PLANETARY ROTATION: FLUX HARMONICS FROM WINDOWED THICKNESS READINGS

1. Model and conventions

An Au lift-off film grows for T = 60 s. The orbit turns at 10 rpm, the spin at 27 rpm.

- Ω, ω: angular frequencies of orbit and spin, both constant. The spin angle is measured from the orbiting arm.
- t = 0: shutter opens. The source is steady.
- r(t): growth rate at one fixed point of the wafer. r₀: its average over all pairs of orbit and spin angle.

Since r depends on the two angles with period 2π in each, write it as a finite Fourier sum:

r(t)/r₀ = 1 + Σ a_mk cos(ν_mk t + φ_mk), ν_mk = mΩ + kω.

Of the pairs (m,k) and (−m,−k) one is kept, (0,0) is left out, and a_mk ≥ 0.

2. Error left by a finite run

Integrate one harmonic with ν ≠ 0 over a run of length t and divide by t:

(1/t) ∫₀ᵗ a cos(νt′ + φ) dt′ = a [sin(νt + φ) − sin φ]/(νt) = a [sin(νt/2)/(νt/2)] cos(νt/2 + φ).

Sine and cosine are at most 1 in size, and so is sin x/x. Hence one harmonic contributes at most the smaller of a and 2a/(|ν|t). The relative thickness error ε(t) from the non-resonant terms obeys

|ε(t)| ≤ Σ 2a_mk/(|ν_mk| t).

A resonant term, ν = 0, contributes a cos φ for every t. It does not decay with run time.

For the speeds above, a run of 60 s carries harmonic (m,k) through 10m + 27k turns. This is a whole number, so each non-resonant harmonic integrates to zero over the full run. Resonance needs 10m + 27k = 0. As the two speeds have no common factor, this means m = 27p, k = −10p with p a non-zero integer.

The full run therefore says nothing about the non-resonant amplitudes. Readings within the run do.

3. Problem

A thickness gauge at the wafer point is reset after every three spin turns. A window lasts τ = 6π/ω = 6.67 s, and nine windows fill the run. The readings below are made for this exercise and rounded to the second decimal.

Window j : thickness d_j grown in it (nm)
0 : 10.52
1 : 10.02
2 : 10.03
3 : 10.33
4 : 9.95
5 : 10.08
6 : 10.49
7 : 10.15
8 : 10.23

The reading errors are assumed independent, with zero mean and standard deviation σ = 0.01 nm, rounding included.

Assumed harmonic content of the model:
- (1,0), the orbit harmonic, with ν₁ = Ω;
- (3,−1), the beat harmonic, with ν₃ = 3ν₁ − ω;
- any harmonics (0,k).
All other amplitudes, the resonant ones among them, are set to zero.

Find r₀ and the amplitudes and phases of the orbit and beat harmonics, with standard errors. Then predict the thickness error of a run stopped after 22 spin turns.

4. From flux to readings

Window j runs from jτ to (j+1)τ. A harmonic (0,k) makes 3k whole turns in it and drops out, whatever its amplitude. For the other two, the integral of section 2 with shifted limits gives

d_j = D {1 + Σ_q a_q S_q cos[ν_q τ(j + ½) + φ_q]}, q = 1, 3,

D = r₀τ, S_q = sin β_q/β_q, β_q = ν_q τ/2.

Here β₁ = 10π/9 and β₃ = π/3, so

S₁ = −0.0980, S₃ = 0.827.

The negative S₁ matters for the phase. With θ_qj = (2j + 1)β_q the model becomes linear in five unknowns:

d_j = D + Σ_q (X_q cos θ_qj + Y_q sin θ_qj),
X_q = D a_q S_q cos φ_q, Y_q = −D a_q S_q sin φ_q.

5. Inversion

For a phase step δ per window, the geometric series gives

Σ_{j=0}^{8} exp[iδ(j + ½)] = exp(9iδ/2) sin(9δ/2)/sin(δ/2).

It vanishes if 9δ is a multiple of 2π and δ is not. The steps in the model are 10/9 turn (orbit) and 1/3 turn (beat). Products of two columns of the fit contain twice these steps, their sum and their difference: 20/9, 2/3, 13/9 and 7/9 turn. All satisfy the condition. So the five columns are orthogonal: the constant has squared length 9, each cosine and sine column 9/2. The least-squares solution follows without solving coupled equations:

D = (1/9) Σ d_j,
X_q = (2/9) Σ d_j cos θ_qj,
Y_q = (2/9) Σ d_j sin θ_qj.

Undo the window factor:

a_q = √(X_q² + Y_q²)/(D |S_q|),
cos φ_q = X_q/(D a_q S_q), sin φ_q = −Y_q/(D a_q S_q).

Intermediate values:

D = 10.200 nm
X₁ = -0.0968 nm, Y₁ = 0.0679 nm
X₃ = 0.1600 nm, Y₃ = 0.1925 nm

6. How reading errors carry through

Each estimate is a linear sum of independent readings. Orthogonality of the columns makes the estimates uncorrelated, with

var D = σ²/9, var X_q = var Y_q = 2σ²/9.

Let R_q = √(X_q² + Y_q²). To first order dR_q = (X_q dX_q + Y_q dY_q)/R_q, so var R_q = 2σ²/9. The error at right angles to this, divided by R_q, is the phase error. Hence, to first order,

s(r₀) = σ/(3τ),
s(a_q) = a_q √[2σ²/(9R_q²) + σ²/(9D²)],
s(φ_q) = (√2/3) σ/R_q, in radians.

Since R_q = D a_q |S_q|, the first term under the root contributes (√2/3) σ/(D |S_q|) to s(a_q). A small window factor enlarges the amplitude error. That is why the orbit amplitude comes out with the larger standard error.

Results:

r₀ = 1.5300 ± 0.0005 nm/s
a₁ = 0.118 ± 0.005, φ₁ = 35.1° ± 2.3°
a₃ = 0.0297 ± 0.0006, φ₃ = -50.3° ± 1.1°

Consistency check: nine readings less five fitted numbers leave four degrees of freedom. The root of the residual sum of squares divided by four is 0.0077 nm, below the assumed σ.

Film thickness after the full run: 9D = 91.80 nm, with standard error 3σ = 0.03 nm.

7. Prediction for a shortened run

Stop after 22 spin turns, at t_s = 48.89 s. The harmonics (0,k) again complete whole turns. With α_q = ν_q t_s/2 and P_q = sin α_q/α_q,

ε = Σ_q a_q P_q cos(α_q + φ_q) = Σ_q (P_q/S_q)(X_q cos α_q + Y_q sin α_q)/D.

The contributions are

orbit: 0.098 %
beat: 0.330 %
sum: ε = 0.429 %.

For the error of ε, X_q and Y_q have equal variances and cos²α_q + sin²α_q = 1, so the angle drops out. The common divisor D adds the term ε²σ²/(9D²):

s(ε) = (σ/D) √[(2/9) Σ_q (P_q/S_q)² + ε²/9] = 0.011 %.

The phase-free bound of section 2 gives 0.46 % for the orbit and 0.39 % for the beat, together 0.85 %. The inferred error lies inside it.

The prediction for a shortened run is plotted against the stopping point, with the orbit at 10 rpm, the spin at 27 rpm and the fitted amplitudes and phases held fixed. The curve contains only the orbit and beat harmonics, so it predicts ε at whole spin turns; between them the harmonics (0,k) can add to it. It swings between the two phase-free bounds and returns to zero at the full run of 27 turns.

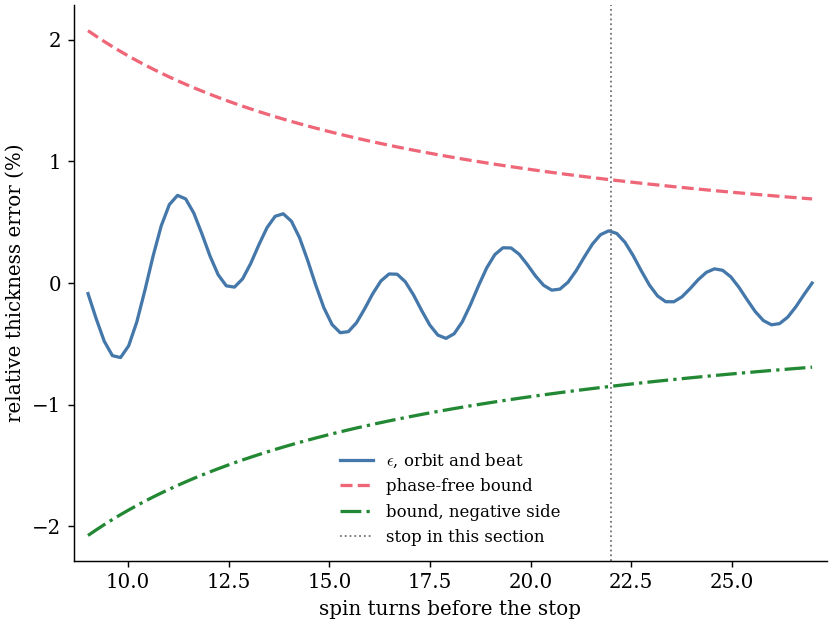

The predicted thickness is r₀t_s(1 + ε) = 75.12 nm.

8. What the readings leave open

The phase of harmonic (m,k) advances per window by

ν_mk τ = 2π(10m/9 + 3k).

The term 3k is a whole number of turns. The phase step thus carries no information on k. That the third-order signal belongs to (3,−1) is a premise of the model, not a finding.

Assign it to (3,0) instead. Then β₃ grows from π/3 to 10π/3. The size of sin β₃ stays the same, so |S₃| falls by a factor of 10 and the inferred amplitude rises by the same factor, to 0.297.

The prediction of section 7 does not move:
- β₃ shifts by 3π, so cos θ_3j, sin θ_3j and sin β₃ change sign. X₃ and Y₃ change sign with them, and X₃/sin β₃ and Y₃/sin β₃ stay as they were.
- α₃ shifts by a whole multiple of π, which leaves sin α₃ cos α₃ and sin²α₃ unchanged.
- The ratio β₃/α₃ = τ/t_s does not depend on ν.

So the amplitude depends on the assigned k, while the thickness error at this whole-spin stop does not.

A resonant term would hide in another way. It adds the constant a cos φ to r/r₀ in every window, so D would become r₀τ(1 + a cos φ). One run at one wafer point cannot tell this from a different r₀.